The authors conclude that a sodium and a chlorine atom, drawn apart, change from an ion pair to two neutral atoms in an abrupt jump at 8.47 Å. Their figure compares two ways of assigning an energy to a mean electron transfer $q$. Both use the same coupled-cluster ionization energies and electron affinities, and both attract the charges as bare points. They differ only in what a fractional $q$ means: a steady partial charge (quadratic model), or a weighted average of neutral atoms and a full ion pair (mixture).

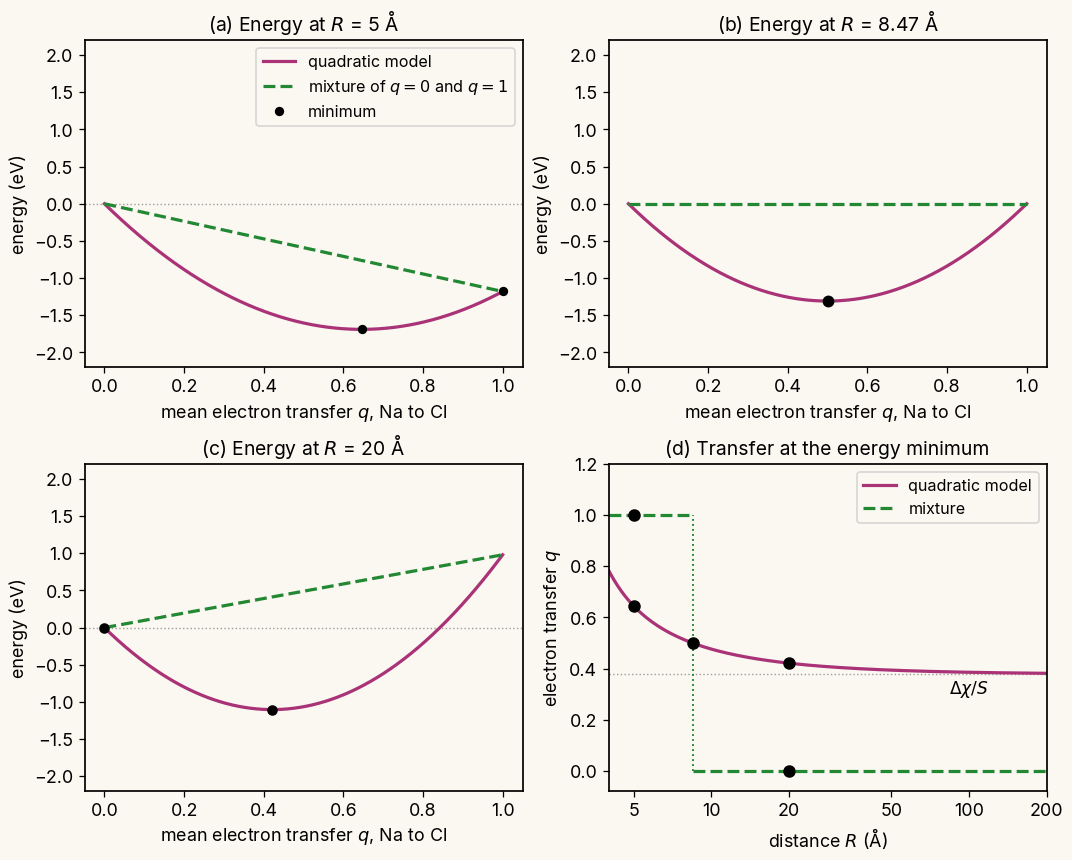

My objection starts at the dashed line in panel (b). It carries no black dot because it has no lowest point: every $q$ from 0 to 1 costs the same. The jump in panel (d) therefore sits exactly where the mixture has no preference. On either side the line tilts, and the minimum of a tilted straight line is always at an end. The abruptness comes from the linear form and would appear for any pair of atoms whose line changes its tilt with distance.

What is missing is the coupling $V$ between the neutral and ionic configurations. Let $D$ be the energy of the ion pair relative to the neutral atoms, which is the height of the dashed line at $q=1$. With coupling, the ionic weight in the ground state becomes

$$p=\frac12\left[1-\frac{D}{\sqrt{D^2+4V^2}}\right].$$

It falls from about 85% to 15% as $D$ rises from $-2V$ to $+2V$. Near the crossing $D$ climbs by $14.4/8.47^2\approx0.20$ eV per Å, so the change is spread over roughly $4V/0.20$ Å, if $V$ varies little in that range. A coupling of 0.05 eV gives a width of 1 Å; 0.005 eV gives 0.1 Å. Only the second deserves the word "abrupt", and nothing plotted tells us which applies.

Nor can the charge at the crossing serve as a test. For any nonzero $V$, the coupled result at $D=0$ is $p=\tfrac12$, precisely where the magenta curve passes in panel (d). The energies are more informative. Coupling lowers the ground state at this point by $V$, whereas the parabola claims the full depth of the black dot in panel (b). To justify that depth, $V$ would have to be just as large, and the switch would then be smeared over many ångströms.

The position of the jump needs support too. It is set by one number, the cost of moving an electron between the distant atoms, $I_{\rm Na}-A_{\rm Cl}$. This can be recovered from panel (c): take the height at which the dashed line ends on the right and add back the Coulomb attraction, $14.4/20=0.72$ eV. The crossing distance is 14.4 eV Å divided by the result, about 1.7 eV. Lowering that cost by only 0.1 eV moves the crossing out to 9.0 Å. An estimate with perturbative triples and a larger basis gives 1.55 eV, hence about 9.3 Å. The third digit of 8.47 belongs to the chosen atomic energies, not to the real pair.

Adjusting the quadratic model will not settle the matter. Its electronegativity difference $\Delta\chi$ sets the downward slope at $q=0$ for all distances; its total hardness $S$ sets the upward bend, which the Coulomb term weakens at short range. Their ratio fixes the level that the magenta curve approaches on the far right of panel (d). Doubling $S$ would halve that level without removing it, and would lift the parabola's end at $q=1$ by $S/2\approx6.9$ eV, away from the ion-pair energy it now reproduces.

I therefore ask the authors for:

1. **A calculated $V(R)$** from about 7 to 11 Å, with the resulting $p(R)$ drawn in panel (d). This decides how sharp the switch is.
2. **A converged $I_{\rm Na}-A_{\rm Cl}$**, with an uncertainty. To place the crossing within 0.1 Å, this difference must be known to about 0.02 eV.
3. **An estimate of polarization** in the ion pair near the crossing, since the point-charge attraction omits it and any extra stabilization of the ions moves the switch outward.

Until then, the supported statement is narrower: with these atomic energies and no coupling, the ion pair and the neutral atoms exchange order near 8.5 Å.